Rabi formula for a spin 1/2: limits and scaling

1. Premises and result

Take an isolated electron spin S = σ/2 (σ: Pauli matrices) with |γ| = gμB/ħ and no relaxation. A static field B0 lies along z. A transverse field of constant amplitude B1 rotates at ω in the sense of the Larmor precession for a time t. With ω0 = |γ|B0 and ω1 = |γ|B1,

H/ħ = ω0 Sz + ω1(Sx cos ωt + Sy sin ωt).

Substituting ψ = exp(−iωt Sz)φ gives the static Hamiltonian

H′/ħ = Δ Sz + ω1 Sx, Δ = ω0 − ω.

Since (Δσz + ω1σx)² = Ω², with Ω = √(ω1² + Δ²), the propagator is

U = cos(Ωt/2) − i sin(Ωt/2)(Δσz + ω1σx)/Ω.

A spin starting in an Sz eigenstate flips with probability

P = (ω1²/Ω²) sin²(Ωt/2). (1)

2. Dimensional analysis

The variables ω0, ω, ω1 and t form three dimensionless groups. Because ω0 and ω enter (1) through their difference, two remain: the nominal flip angle θ = ω1t and the reduced detuning x = Δ/ω1. Thus

P = sin²[(θ/2)√(1 + x²)]/(1 + x²). (2)

P is invariant under (ω1, Δ, t) → (λω1, λΔ, t/λ). At fixed flip angle, B1 and the bandwidth both scale as 1/t.

The envelope 1/(1 + x²) is a Lorentzian of full width at half height 2ω1 in Δ, or 2B1 in B0. Its half-height points |x| = 1 separate small from large detuning.

3. Short and long times

For Ωt ≪ 1, expanding the sine gives

P = (θ²/4)[1 − (Ωt)²/12 + …].

The leading term is independent of detuning. From |sin y| ≤ min(|y|, 1), P is bounded by both θ²/4 and the envelope. The bounds cross at Ωt/2 = 1, the crossover from quadratic growth to oscillation.

Averaging (1) over pulse lengths from 0 to T gives

⟨P⟩ = [1 − sin(ΩT)/(ΩT)]/[2(1 + x²)].

For ΩT ≫ 1 this tends to half the envelope, with a relative correction of at most 1/(ΩT).

4. Small and large detuning

At fixed θ, expand (2) in x²:

P = sin²(θ/2) − x²[sin²(θ/2) − (θ/4) sin θ] + O(x⁴). (3)

To this order a π pulse gives 1 − x², and a π/2 pulse gives 1/2 − (1/2 − π/8)x². The π/2 coefficient has the magnitude 0.107.

For |x| ≫ 1, Ω = |Δ| + ω1²/(2|Δ|) + …, so

P ≈ (1/x²)(1 − 1/x²) sin²[(θ/2)(|x| + 1/(2|x|))]. (4)

The drive raises the splitting by ω1²/(2|Δ|). The added phase in Ωt reaches one radian at θ ≈ 2|x|, so replacing Ω by |Δ| requires θ ≪ 2|x| as well as |x| ≫ 1.

5. Weak drive and pulse bandwidth

Hold δ = Δt fixed. Then P = θ² sin²(√u/2)/u with u = δ² + θ². Expanding about u = δ²,

P = θ² sin²(δ/2)/δ² + θ⁴[sin δ/(4δ³) − sin²(δ/2)/δ⁴] + O(θ⁶).

The leading term falls to half height at |δ| = 2.783. Its full width is 5.566/t, independent of B1. This equals the envelope width 2ω1 at θ = 2.783, the crossover between the width set by duration and that set by drive strength.

The zeros of (2) lie at θ√(1 + x²) = 2πn, with n a positive integer. For large θ they fill the envelope with fringes.

For θ = π/2, P falls from 1/2 on resonance to 1/4 at |x| = √3 and first vanishes at |x| = √15. The full width 2√3 ω1 = 5.441/t exceeds the envelope width by √3.

The central peak narrows in x as the flip angle grows, as the curves of (2) at fixed θ = π/2, π and 5π show; P is even in x, so only x ≥ 0 is drawn. The π/2 curve falls to half height only at x = √3, where it touches the envelope 1/(1 + x²), and first vanishes at x = 3.87. At θ = 5π the central peak is much narrower than the envelope, and fringes fill the space beneath it.

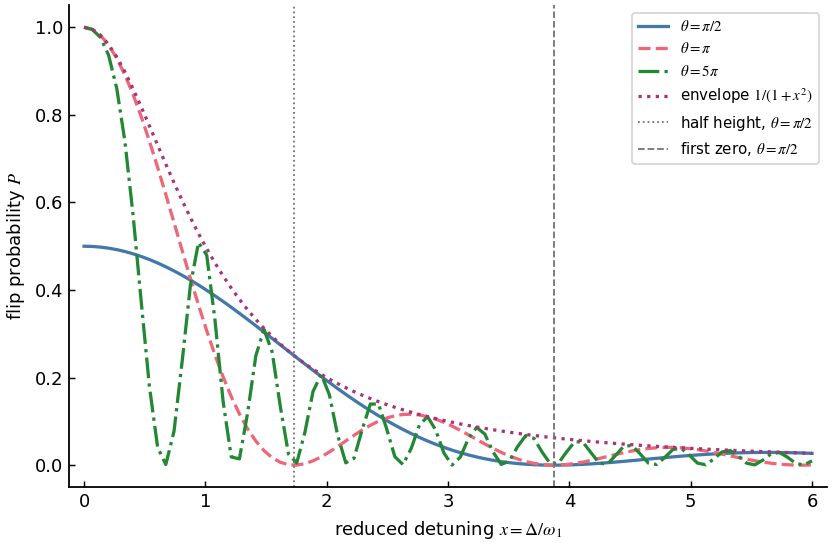

6. Linear polarisation: the third group

A field 2B1 cos ωt along x adds V exp(2iωt) + V† exp(−2iωt) to H′/ħ, where V = ω1S₊/2 and S± = Sx ± iSy. For ω1, |Δ| ≪ ω, the high-frequency Floquet expansion gives the averaged correction

[V, V†]/(2ω) = (ω1²/4ω) Sz.

Resonance moves to ω ≈ ω0 + ω1²/(4ω0), the Bloch–Siegert shift. In units of the envelope half width the shift is ω1/(4ω0).

7. Numbers: model of a P donor in Si

Take ω/2π = 9.5 GHz, a π/2 pulse of 16 ns and an assumed g = 2. The results belong to this model.

• Resonant field: B0 = 339 mT
• Nutation frequency: ω1/2π = 15.6 MHz
• Rotating amplitude: B1 = 0.558 mT
• Envelope full width: 31.25 MHz, or 1.12 mT
• Pulse full width: 54.1 MHz
• First zero: |Δ|/2π = 60.5 MHz
• Bloch–Siegert shift for linear drive: 6.42 kHz, or x = 4.1 × 10⁻⁴

Small detuning. Assume a Gaussian spread of Δ/2π, centred on zero, with standard deviation 3 MHz. The rms x is 0.192. Averaging (3) gives P = 0.4960; integrating (2) numerically gives 0.4961.

Large detuning. Add a coupling A Sz Iz to a nuclear spin 1/2, with an assumed A/h = 120 MHz. Iz is conserved, so (1) holds for each of two lines, with Δ replaced by Δ ± A/(2ħ). With the carrier on one line, the other has |x| = 7.68. Its envelope is 0.0167 and its flip probability is 6.61 × 10⁻⁴; the expansion (4) gives 6.59 × 10⁻⁴. The pulse selects one line.

Selectivity crossover. With the carrier midway, both lines have |x| = 2(A/h)t = 3.84. This is close to √15, and P = 4.0 × 10⁻⁵. Both lines lie within the half-height band of a π/2 pulse when t ≤ (√3/2)h/A = 7.22 ns, which requires B1 ≥ 1.24 mT.